Dear Marta,

Beside a straight step and around a point scatterer, the local density of states (LDOS) of a surface band oscillates with distance. I derive both patterns here, then add the damping factor $e^{-2x/L}$, and finally put numbers into a model of your Ag(111) step at 1 eV above the Fermi level.

## 1. Premises and conventions

**Band.** The electrons move in a plane, in an isotropic parabolic band with edge $E_0$ and effective mass $m$. At energy $E$ I write
$$\varepsilon = E-E_0=\frac{\hbar^2k^2}{2m}>0 .$$

**LDOS.** $\rho(\mathbf r,E)$ is the number of states of this band per area and energy, both spins included. The retarded Green function obeys $(E+i0-H)\,G(\mathbf r,\mathbf r')=\delta(\mathbf r-\mathbf r')$. Its spectral form is $G(\mathbf r,\mathbf r)=\sum_n|\psi_n(\mathbf r)|^2/(E-E_n+i0)$ for each spin. Since the imaginary part of $1/(y+i0)$ is $-\pi\delta(y)$,
$$\rho(\mathbf r,E)=-\frac{2}{\pi}\,\mathrm{Im}\,G(\mathbf r,\mathbf r;E). \tag{1}$$
If electrons can leave the terrace, $H$ includes the states they go to. $G$ is then the part of the full Green function with both points on the terrace, and (1) holds unchanged.

**Step.** The step is the line $x=0$, and the tip is at $x>0$. The step is uniform along $y$, so the wave number $q$ along it is conserved. A wave $e^{iqy-ipx}$ that runs towards the step comes back as $-r\,e^{iqy+ipx}$. Here $r$ is real, $0\le r\le1$, and the same for every $q$, including those for which $p$ is imaginary. The case $r=1$ is a hard wall, where the wave function vanishes at $x=0$.

**Uniform terrace.** Without a scatterer, the number of states per area up to $k$ is $2\,\pi k^2/(2\pi)^2=m\varepsilon/(\pi\hbar^2)$. Differentiating with respect to energy gives
$$\rho_0=\frac{m}{\pi\hbar^2}. \tag{2}$$

Until Section 4 the electrons have no inelastic decay on the terrace.

## 2. The step

For fixed $q$ the motion along $x$ is one-dimensional, with wave number $p=\sqrt{k^2-q^2}$. Its Green function $g$ satisfies
$$\frac{\hbar^2}{2m}\left(\frac{d^2}{dx^2}+p^2\right)g(x,x')=\delta(x-x').$$

On a uniform terrace the outgoing solution is $A\,e^{ip|x-x'|}$. Integrating the equation across $x=x'$ shows that the slope must jump by $2m/\hbar^2$. The slope of this solution jumps by $2ipA$, so $A=m/(i\hbar^2p)$.

With the step present, the part that leaves the source towards the step is $A\,e^{ipx'}e^{-ipx}$. By the premise on reflection it returns as $-rA\,e^{ipx'}e^{ipx}$. The returning wave is smooth at $x=x'$ and leaves the jump unchanged. Hence
$$g(x,x')=\frac{m}{i\hbar^2p}\left[e^{ip|x-x'|}-r\,e^{ip(x+x')}\right],\qquad
g(x,x)=-\frac{im}{\hbar^2p}\left[1-r\,e^{2ipx}\right]. \tag{3}$$

The two-dimensional Green function at coinciding points is $G=\int dq\,g(x,x)/(2\pi)$. Two ranges of $q$ have to be distinguished.

* For $|q|>k$ we have $p=i\kappa$ with $\kappa>0$, and $g(x,x)=-(m/\hbar^2\kappa)(1-r\,e^{-2\kappa x})$. This is real and adds nothing to (1).
* For $|q|<k$ we have $-\mathrm{Im}\,g(x,x)=(m/\hbar^2p)\,[1-r\cos(2px)]$.

In the second range set $q=k\sin\theta$ and $p=k\cos\theta$, so that $dq/p=d\theta$. Equation (1) becomes
$$\rho(x,E)=\frac{m}{\pi^2\hbar^2}\int_{-\pi/2}^{\pi/2}\left[1-r\cos(2kx\cos\theta)\right]d\theta .$$

The Bessel function has the integral representation
$$J_0(z)=\frac1\pi\int_{-\pi/2}^{\pi/2}\cos(z\cos\theta)\,d\theta . \tag{4}$$

With (2) the result is
$$\boxed{\;\rho(x,E)=\rho_0\left[1-r\,J_0(2kx)\right]\;} \tag{5}$$

**Counting the waves.** The same result can be read in terms of scattering states. A wave that arrives from the terrace has density $|e^{-ipx}-r\,e^{ipx}|^2=1+r^2-2r\cos(2px)$. Each direction carries the weight $\rho_0\,d\theta/2\pi$, and the arriving waves fill half the circle. Together they give
$$\rho_0\left[\frac{1+r^2}{2}-r\,J_0(2kx)\right].$$
The difference from (5) is $\rho_0(1-r^2)/2$. It belongs to the states that enter the terrace at the step, for example from the neighbouring terrace or from the bulk. It does not depend on $x$. The loss at the step therefore reduces the oscillation and leaves the mean level at $\rho_0$.

## 3. Far from the step

For large $z$ the integral (4) is dominated by the point of stationary phase, $\theta=0$, where $\cos\theta\approx1-\theta^2/2$. The Gaussian integral there gives
$$J_0(z)\approx\frac1\pi\,\mathrm{Re}\left[e^{iz}\sqrt{\frac{2\pi}{z}}\,e^{-i\pi/4}\right]=\sqrt{\frac{2}{\pi z}}\cos\!\left(z-\frac\pi4\right). \tag{6}$$
The end points of the integral contribute at most at order $1/z$, which is a higher order than $z^{-1/2}$. With $z=2kx$, for $kx\gg1$,
$$\frac{\rho-\rho_0}{\rho_0}\approx-\frac{r}{\sqrt{\pi kx}}\cos\!\left(2kx-\frac\pi4\right). \tag{7}$$

The oscillation has the period $\pi/k$, half the electron wavelength. Its amplitude falls as $x^{-1/2}$ although no electron has yet lost its phase. This decay comes from the sum over directions: waves that meet the step obliquely have a smaller $p$ and oscillate with a longer period, so they drift out of step with those at normal incidence.

## 4. Damping by a finite lifetime

Let the population of a state at energy $E$ decay as $e^{-t/\tau}$, with one $\tau$ for all wave vectors. The amplitude then decays as $e^{-t/2\tau}$, and in the Green function $E$ is replaced by $E+i\hbar/2\tau$. The wave number becomes complex:
$$K^2=\frac{2m}{\hbar^2}\left(\varepsilon+\frac{i\hbar}{2\tau}\right),\qquad K=k+\frac iL .$$
From here on $k$ denotes the real part of $K$. The imaginary part of the first equation reads $2k/L=m/(\hbar\tau)$, or
$$L=2v\tau,\qquad v=\frac{\hbar k}{m}. \tag{8}$$

The factor 2 matters when you convert a fitted length into a lifetime. $L$ is the path over which the *amplitude* falls by a factor $e$, while $v\tau$ is the path over which the *population* does so.

The real part reads $k^2-1/L^2=2m\varepsilon/\hbar^2$. I assume $kL\gg1$ and keep the leading order in $1/(kL)$, which gives $k=\sqrt{2m\varepsilon}/\hbar$ as before.

**Reflected part.** Equation (3) remains valid with $p=\sqrt{K^2-q^2}$ and $\mathrm{Im}\,p>0$. To sum over $q$, I use the plane-wave representation of the Hankel function $H_0=J_0+iY_0$ (the first kind),
$$H_0(Kd)=\frac1\pi\int_{-\infty}^{\infty}\frac{e^{ipd}}{p}\,dq ,\qquad d>0. \tag{9}$$
The reflected term in (3) then contributes $(imr/2\hbar^2)\,H_0(2Kx)$ to $G$. By (1) and (2) the change of the LDOS is
$$\delta\rho=-r\rho_0\,\mathrm{Re}\,H_0(2Kx). \tag{10}$$
For real $K$ this returns (5).

To extract the damping factor, write $H_0(\zeta)=e^{i\zeta}h(\zeta)$. The factor $h$ varies slowly: $\zeta h'(\zeta)$ tends to $2i/\pi$ for $\zeta\to0$ and approaches $-h(\zeta)/2$ for large $|\zeta|$. It is continuous in between, hence bounded in the sector $0\le\arg\zeta\le\pi/4$. Going from $\zeta=2kx$ to $\zeta=2kx(1+i/kL)$ therefore changes $h$ by an amount of order $1/(kL)$. At large $kx$ this change is about $|h|/(2kL)$, so it is also small compared with the envelope of the oscillation. What remains is the exponential, $e^{2iKx}=e^{2ikx}e^{-2x/L}$, and
$$\mathrm{Re}\,H_0(2Kx)\approx e^{-2x/L}J_0(2kx).$$

**Direct part.** A complex energy averages the LDOS over a Lorentzian of half-width $\hbar/2\tau$. For the uniform terrace, with $\rho_0$ above the band edge and zero below it, the average is
$$\rho_0\left[1-\frac1\pi\arctan\frac{\hbar}{2\tau\varepsilon}\right].$$
By (8) the argument of the arctangent is $2/(kL)$ to leading order, so this part stays at $\rho_0$ to the order kept. Altogether
$$\boxed{\;\rho(x,E)=\rho_0\left[1-r\,e^{-2x/L}J_0(2kx)\right]\;} \tag{11}$$

The exponent contains $2x$ because the wave travels to the step and back. Far from the step the relative amplitude of the oscillation is
$$a(x)=\frac{r\,e^{-2x/L}}{\sqrt{\pi kx}}. \tag{12}$$

## 5. The point scatterer

Now replace the step by a rotationally symmetric, elastic scatterer of short range at the origin. The tip is at distance $R$, outside that range. I again start without inelastic decay.

**Uniform terrace in circular waves.** Enclose the terrace in a disc of large radius $\Lambda$. The states are $C\,J_l(kR)\,e^{il\varphi}$ with integer $l$. For large argument $J_l^2$ averages to $1/(\pi kR)$, so the normalisation is $2\pi C^2\,\Lambda/(\pi k)=1$, which gives $C^2=k/(2\Lambda)$. The boundary condition at $\Lambda$ makes successive values of $k$ differ by $\pi/\Lambda$, so there are $\Lambda/\pi$ states per unit of $k$. With $dk/dE=m/(\hbar^2k)$ and two spins, each $l$ contributes
$$2\cdot\frac{k}{2\Lambda}\cdot\frac{\Lambda}{\pi}\cdot\frac{m}{\hbar^2k}\,J_l^2(kR)=\rho_0\,J_l^2(kR).$$
The sum over $l$ returns $\rho_0$, because $\sum_lJ_l^2(z)=1$. This follows from Parseval's theorem applied to $e^{iz\sin\varphi}=\sum_lJ_l(z)e^{il\varphi}$.

**With the scatterer.** An s-wave scatterer changes the wave with $l=0$ and leaves the others as they are. Outside its range the radial function is a real combination of $J_0$ and $Y_0$, which I write with the phase shift $\delta_0$ as
$$u(R)=\cos\delta_0\,J_0(kR)-\sin\delta_0\,Y_0(kR). \tag{13}$$
For large $kR$, $J_0$ follows (6) and $Y_0$ has a sine in place of the cosine. Therefore
$$u(R)\approx\sqrt{\frac{2}{\pi kR}}\cos\!\left(kR-\frac\pi4+\delta_0\right). \tag{14}$$
The amplitude at large distance is that of $J_0$, so $C^2$ is unchanged as $\Lambda\to\infty$. The number of states per unit of $k$ becomes $(\Lambda+d\delta_0/dk)/\pi$, and the added term also drops out in this limit. Hence, at any $R$ outside the range,
$$\delta\rho(R,E)=\rho_0\left[u^2(R)-J_0^2(kR)\right]. \tag{15}$$

For $kR\gg1$, (6) and (14) give
$$\boxed{\;\delta\rho=\rho_0\,\frac{2}{\pi kR}\left[\cos^2\!\left(kR-\frac\pi4+\delta_0\right)-\cos^2\!\left(kR-\frac\pi4\right)\right]\;} \tag{16}$$

The identity $\cos^2\alpha-\cos^2\beta=-\sin(\alpha+\beta)\sin(\alpha-\beta)$ turns this into
$$\delta\rho=\rho_0\,\frac{2\sin\delta_0}{\pi kR}\cos(2kR+\delta_0). \tag{17}$$
The period is $\pi/k$, as at the step. The phase shift sets both the amplitude and the position of the rings.

**Why the powers differ.** Multiplying out (15) shows that it equals
$$\delta\rho=\rho_0\,\mathrm{Re}\left[\frac{e^{2i\delta_0}-1}{2}\,H_0^2(kR)\right]. \tag{18}$$
There are two propagation factors, one for the way to the scatterer and one for the way back. Each falls as $R^{-1/2}$, so the product falls as $R^{-1}$. At the step, (10) contains a single factor over the full distance $2x$, as if the wave came from a mirror image of the source. That leaves $x^{-1/2}$.

Equation (18) also shows how damping enters here. If the lifetime acts on the propagation and leaves $\delta_0$ unchanged, $k$ becomes $K$ in both Hankel functions. By the argument of Section 4 each then gains a factor $e^{-R/L}$, and (16) is multiplied by $e^{-2R/L}$.

## 6. Numbers for the step

You asked about $E-E_F=1$ eV. I use a model terrace in place of the real Ag(111) surface, with these assumed parameters:

* band edge 0.07 eV below $E_F$,
* effective mass $m=0.4\,m_e$,
* reflection amplitude $r=0.5$,
* damping length $L=30$ nm.

The results are those of the model.

**Wave number.** The energy above the band edge is $\varepsilon=1.07$ eV. This gives $k=\sqrt{2m\varepsilon}/\hbar=3.35$ nm$^{-1}$ and a fringe period $\pi/k=0.937$ nm. The expansion parameter is $1/(kL)=0.0099$, so the condition $kL\gg1$ is met.

**Lifetime.** The velocity is $v=\hbar k/m=9.70 \times 10^{5}$ m/s. By (8) the assumed $L$ corresponds to $\tau=L/(2v)=15.5$ fs.

**First maximum.** The LDOS (11) has its first maximum where $e^{-2x/L}J_0(2kx)$ has its first minimum. This lies at $x=0.570$ nm, and there $\rho/\rho_0=1.19$.

**Fringe amplitude.** Equation (12) gives the following amplitudes at two distances from the step.

| $x$ (nm) | $a$ without damping | $a$ with damping |
|---|---|---|
| 5 | 0.0689 | 0.0494 |
| 15 | 0.0398 | 0.0146 |

**Reading $L$ from the fringes.** For two distances $x_1<x_2$, (12) gives
$$\ln\frac{a(x_1)}{a(x_2)}=\frac{2(x_2-x_1)}{L}+\frac12\ln\frac{x_2}{x_1}. \tag{19}$$
Solved for $L$ with the damped amplitudes of the table, this returns 30.0 nm. If the last term is left out, so that the whole decay is taken as exponential, the same two amplitudes give 16.4 nm. Both terms on the right of (19) are positive, so this omission makes $L$ too short, and with it the lifetime. For this model step the lifetime would come out as 8.48 fs instead of 15.5 fs.

Leaving out the last term of (19) amounts to drawing a straight line through the two damped amplitudes on a logarithmic scale. The plot compares this line with the amplitude (12), with and without damping, for $r=0.5$, $L=30$ nm and $E-E_F=1$ eV. The damped amplitude is curved: it runs below the line between the two points and above it on either side, because part of its decay is the $x^{-1/2}$ that remains without damping.

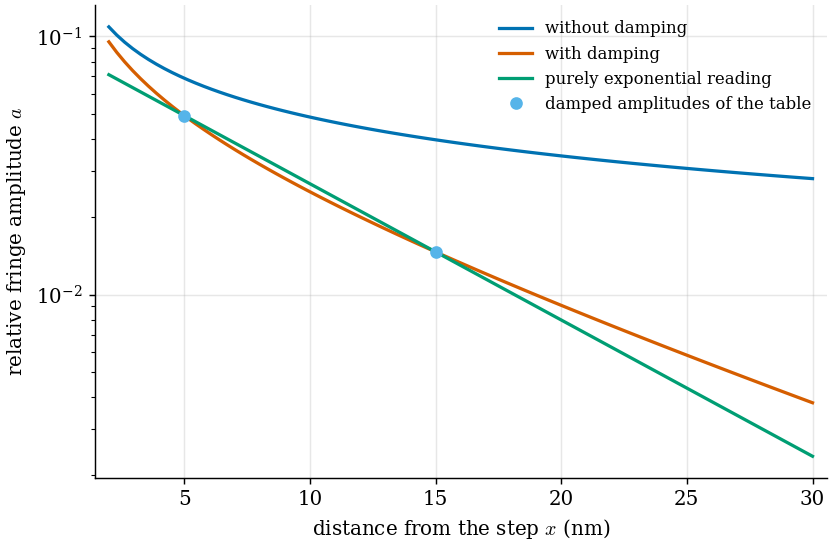

